Space-charge defocus of a conical beam: response to changes in the column

The question

The last lens of a direct-write column converges an electron beam toward a wafer. Take a model column with beam voltage V = 5 kV and three assumed parameters: a current I = 1 µA, a convergence half-angle a = 0.01 rad, and a distance L = 20 mm from the lens to the point where the beam would focus at vanishing current. At the lens the current fills uniformly a disc of radius R = aL = 0.20 mm. The repulsion between the electrons moves the focus by a distance Δz, counted positive downstream, and leaves a spot of radius b in the plane of the zero-current focus.

Each of the following changes starts from this reference column. Do Δz and b rise or fall, and by what factor?

A. The current is halved, with the cone unchanged.
B. The voltage is halved at fixed current, and the lens is reset to give the same cone.
C. The half-angle is halved at fixed I and L, by compressing the same current into half the radius at the lens.
D. The half-angle is halved at fixed L by a stop at the lens, which cuts away the outer part of the beam.
E. The length L is halved by a stronger lens, at fixed I and R.
F. The uniform current density is replaced by a parabolic one with the same I and R.
G. Relativistic motion and the magnetic field of the beam are included.

Which of these effects can an adjustment of the lens remove?

Premises and envelope equation

We use SI units; e, m and I are the magnitudes of the electron charge, the electron mass and the current. The beam is a steady, continuous, axially symmetric distribution of charge, so that the force is the mean space-charge force and fluctuations due to individual electrons are outside the model. The lens, at z = 0, is thin and free of aberrations, and all rays leave it aimed at the axial point z = L. Behind the lens the field of the beam is the sole field. The rays are paraxial (a ≪ 1), so angles are identified with slopes. The axial speed v is taken as constant, and the field at each z as that of a long cylinder with the local cross-section. Except in case G the motion is nonrelativistic, with the kinetic energy mv²/2 equal to eV.

Let r(z) be the radius of a uniform beam. Its charge per unit length has magnitude I/v, and Gauss's law gives a field of magnitude E = Ix/(2πε₀vr²) at a distance x ≤ r from the axis. The force on an electron points outward. With d/dt = v d/dz, and primes for derivatives with respect to z, Newton's law becomes

x″ = Kx/r²,   K = eI/(2πε₀mv³) = I √(m/(2e))/(4πε₀V^(3/2)).   (1)

The dimensionless number K is the generalized perveance. For the edge ray x = r, so

r″ = K/r,   r(0) = R,   r′(0) = −a.   (2)

An inner ray starts at ρR with slope −ρa, where 0 ≤ ρ ≤ 1. The function x = ρr(z) satisfies both these initial conditions and (1). All rays are therefore scaled copies of the edge ray: the beam stays uniform, and all rays come closest to the axis in the same plane.

The first-order shift

Without space charge the edge follows the cone r = a(L − z). To first order in K we evaluate the force on this cone, so that the displacement δr from it obeys δr″ = K/[a(L − z)], with δr and δr′ zero at the lens. Two integrations give

δr(z) = (K/a)[z + (L − z) ln(1 − z/L)].

In the limit z → L the logarithmic term vanishes, and

b = ∫₀^L (L − z) K/[a(L − z)] dz = KL/a.   (3)

The integral shows that every element of the path contributes equally: the force grows as 1/(L − z), while the lever arm to the focal plane shrinks as L − z. A ray of slope −a needs a further distance b/a to make up this displacement, so

Δz = KL/a² = KL³/R².   (4)

The shift is positive, that is, downstream. Its size relative to L is η = K/a².

The first-order slope δr′ = −(K/a) ln(1 − z/L) diverges at z = L, so the step from (3) to (4) needs a check against the full equation (2). Multiplying (2) by r′ and integrating gives

r′² = a² + K ln(r²/R²).

Introduce a parameter w by r′ = −a(1 − ηw). It runs from 0 at the lens to 1/η at the waist, where r′ = 0. The first integral supplies r, and dr′ = (K/r) dz supplies dz:

r = R exp(−w + ηw²/2),   dz = (r/a) dw.   (5)

The waist radius is R exp(−1/(2η)). It vanishes faster than any power of η, so the waist is a point focus at every order of an expansion in η. Its position is

z_w = L ∫₀^(1/η) exp(−w + ηw²/2) dw.   (6)

Over the range of integration the exponent is at most −w/2, so the contribution of large w is exponentially small. Expanding exp(ηw²/2) and using ∫₀^∞ wⁿ exp(−w) dw = n! gives the asymptotic series

z_w = L(1 + η + 3η² + …).   (7)

The term Lη reproduces (4). The first-order result thus requires η ≪ 1, and its leading relative correction is 3η.

Prediction by reasoning

At the lens an edge electron has the outward acceleration g = Kv²/R, which is proportional to I/(vR). It flies for a time τ = L/v. In these terms (3) and (4) read

b = gτ²,   Δz = b/a.

For each change we therefore ask what happens to the initial push, to the time for which it acts, and to the angle that converts a radial displacement into an axial one.

A. Half the current gives half the push, with τ and a unchanged. Both b and Δz are halved, and the focus moves back toward the lens.

B. At half the voltage the speed falls by a factor √2. The charge per unit length, and with it g, rises by √2, while τ² doubles. Both b and Δz grow by 2√2, and the focus moves away from the lens.

C. The same current in half the radius doubles g, and so doubles b. The rays also approach the axis at half the angle, which supplies a second factor of two. The shift Δz grows fourfold.

D. The stop passes a quarter of the current in half the radius, so g and b are halved. Since a is halved too, Δz does not change. Gauss's law gives the same answer directly: the outer shell that was removed exerted no force on the rays inside it, and these continue to their former focus. Cases C and D have the same cone, and their shifts differ by the ratio of their currents.

E. With I, v and R fixed, g is unchanged. Half the flight time reduces b to one quarter. The half-angle doubles, so Δz falls to one eighth.

F. The edge ray encloses the same current as before and keeps its shift. The current has been moved toward the axis, so the inner rays enclose more than before and focus farther downstream. The beam loses its common focus.

G. Three effects compete. Put κ = eV/(mc²), so that the Lorentz factor is γ = 1 + κ and v²/c² = 1 − 1/γ². By Ampère's law the beam has a magnetic field vE/c², whose inward force multiplies the net repulsion by 1 − v²/c² ≈ 1 − 2κ. The transverse inertia γm contributes a factor 1/γ ≈ 1 − κ. The speed at a given voltage is lower than its nonrelativistic value by a factor of about 1 − 3κ/4, which raises 1/v³ by 1 + 9κ/4. The product is 1 − 3κ/4 to first order in κ, so b and Δz both fall.

Calculation

For the reference column v = 4.19 × 10⁷ m/s and K = 4.29 × 10⁻⁸. Hence η = 4.29 × 10⁻⁴, and the model gives the reference values Δz₀ = 8.57 µm and b₀ = 85.7 nm. Following the full solution (5) to the plane z = L gives a radius of 85.5 nm.

The table lists the results of (1), (3) and (4) for the changed columns. Each shift is measured from the zero-current focus of its own case. The last column comes from numerical integration of (6).

Case | Δz (µm) | Δz/Δz₀ | Δz − Δz₀ (µm) | b (nm) | z_w − L (µm)
Reference | 8.572 | 1 | 0 | 85.7 | 8.583
A | 4.286 | 0.500 | -4.29 | 42.9 | 4.289
B | 24.246 | 2.83 | +15.67 | 242 | 24.334
C | 34.289 | 4 | +25.72 | 171 | 34.467
D | 8.572 | 1 | 0 | 42.9 | 8.583
E | 1.072 | 0.125 | -7.50 | 21.4 | 1.072

The signs and factors are those predicted. The relative difference between the waist shift and the first-order shift is greatest in case C, which has the largest η; there it is 0.52 %, in agreement with the term 3η.

For case F the current density on the unperturbed cone is (2I/(πr²))(1 − ρ²), with ρ = x/r. The fraction of the current inside the ray ρ is

f(ρ) = ∫₀^ρ 4(1 − s²)s ds = 2ρ² − ρ⁴.

This ray obeys x″ = Kf(ρ)/x and has the unperturbed slope −ρa. Replacing K by Kf(ρ) and a by ρa in (4) gives

Δz(ρ) = Kf(ρ)L/(ρa)² = (2 − ρ²)Δz₀.   (8)

The edge ray keeps the shift of 8.57 µm, while rays near the axis are shifted by 17.1 µm. To find the smallest spot, consider the plane z = L + ζΔz₀. To first order each ray is continued with its unperturbed slope, and its signed distance from the axis in that plane is

x = b₀ρ(2 − ρ² − ζ).   (9)

At ζ = 5/4 the substitution ρ = cos θ turns (9) into x = −(b₀/4) cos 3θ. Every ray then lies within b₀/4 of the axis, with the ray ρ = 1/2 at +b₀/4 and the edge ray at −b₀/4. Moving the plane upstream takes the first of these farther from the axis, and moving it downstream does the same to the second. The smallest spot containing all rays therefore lies 10.7 µm beyond the zero-current focus and has the radius b₀/4 = 21.4 nm.

For case G the equation of motion is γmv²x″ = eE/γ², so K becomes eI/(2πε₀mγ³v³). The momentum satisfies (γmv)² = meV(2 + κ), and therefore

Δz/Δz₀ = b/b₀ = (1 + κ/2)^(−3/2).   (10)

With κ = 0.00978 the shift becomes 8.51 µm. This is a decrease of 0.729 %, against the estimate 3κ/4 = 0.734 %.

What the lens can remove

Raising the power of the lens (its inverse focal length) by ΔP changes the slope of the ray ρ by −ρRΔP. This change is proportional to ρ, so a uniform beam keeps its common focus. The inverse focal distance 1/L becomes 1/L + ΔP, which moves the focus by −L²ΔP to first order. The space-charge shift is cancelled when

ΔP = Δz/L² = K/(a²L).   (11)

For the reference column ΔP = 0.0214 m⁻¹. Evaluating (6) for the corrected cone, with half-angle a + RΔP and the same R and K, puts the waist 3.7 nm from the intended plane, in place of 8.57 µm. The beams of cases A to E and G are uniform, so each can be refocused with its own value of ΔP.

The required correction is proportional to the current. Suppose that the lens has been set to focus the reference beam on the wafer, and that the current then changes by δI with the lens fixed. The focus moves by Δz₀ δI/I, and the spot on the wafer acquires the first-order radius b₀|δI|/I. Halving the current puts the focus 4.29 µm in front of the wafer and gives a radius of 42.9 nm. For an assumed allowed radius of 5 nm, the current may vary by ±5.8 % without refocusing. In the shorter column of case E, where b is four times smaller, it may vary by ±23 %.

In case F a change of lens power displaces each ray at the wafer by −ρaL²ΔP. This alters the term linear in ρ in (9), as a change of ζ does, and leaves the cubic term untouched. The radius b₀/4 therefore remains at the best lens setting, and it exceeds the allowed radius. Since b₀ is proportional to I, the parabolic beam of the model meets the allowed radius when its current is reduced to 0.23 µA or less and the lens is reset for that current.

The spot radius of the parabolic beam never falls below 21.4 nm, whereas that of the uniform beam reaches zero at Δz₀ = 8.57 µm. The figure shows both radii, to first order, against the distance ζΔz₀ beyond the zero-current focus, with I = 1 µA and the reference values of V, a and L; for the parabolic beam the radius is the largest |x| in (9). Beyond the minimum at 10.7 µm the curves coincide, because the edge ray, which is the same in both beams, then sets the radius.

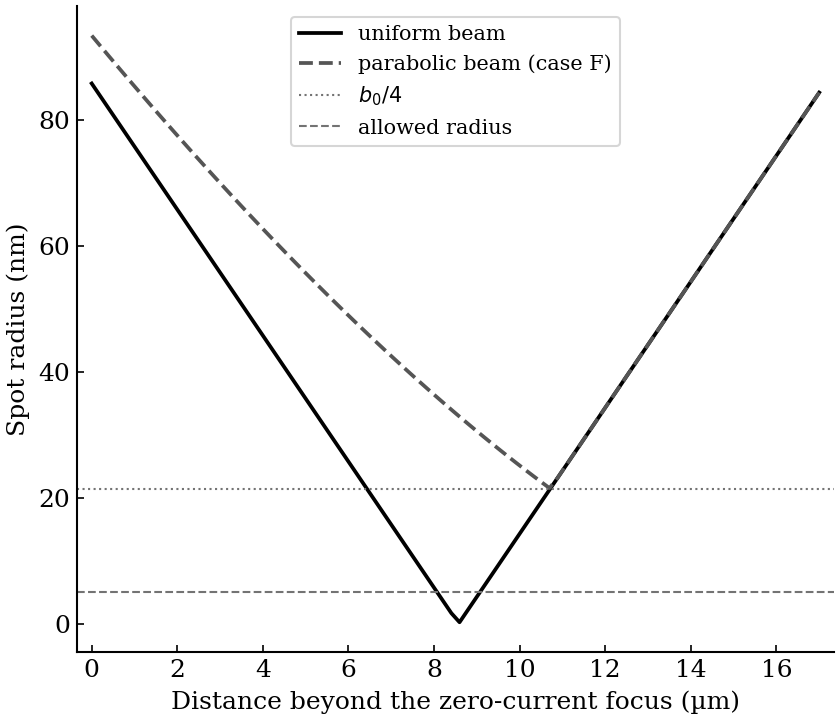

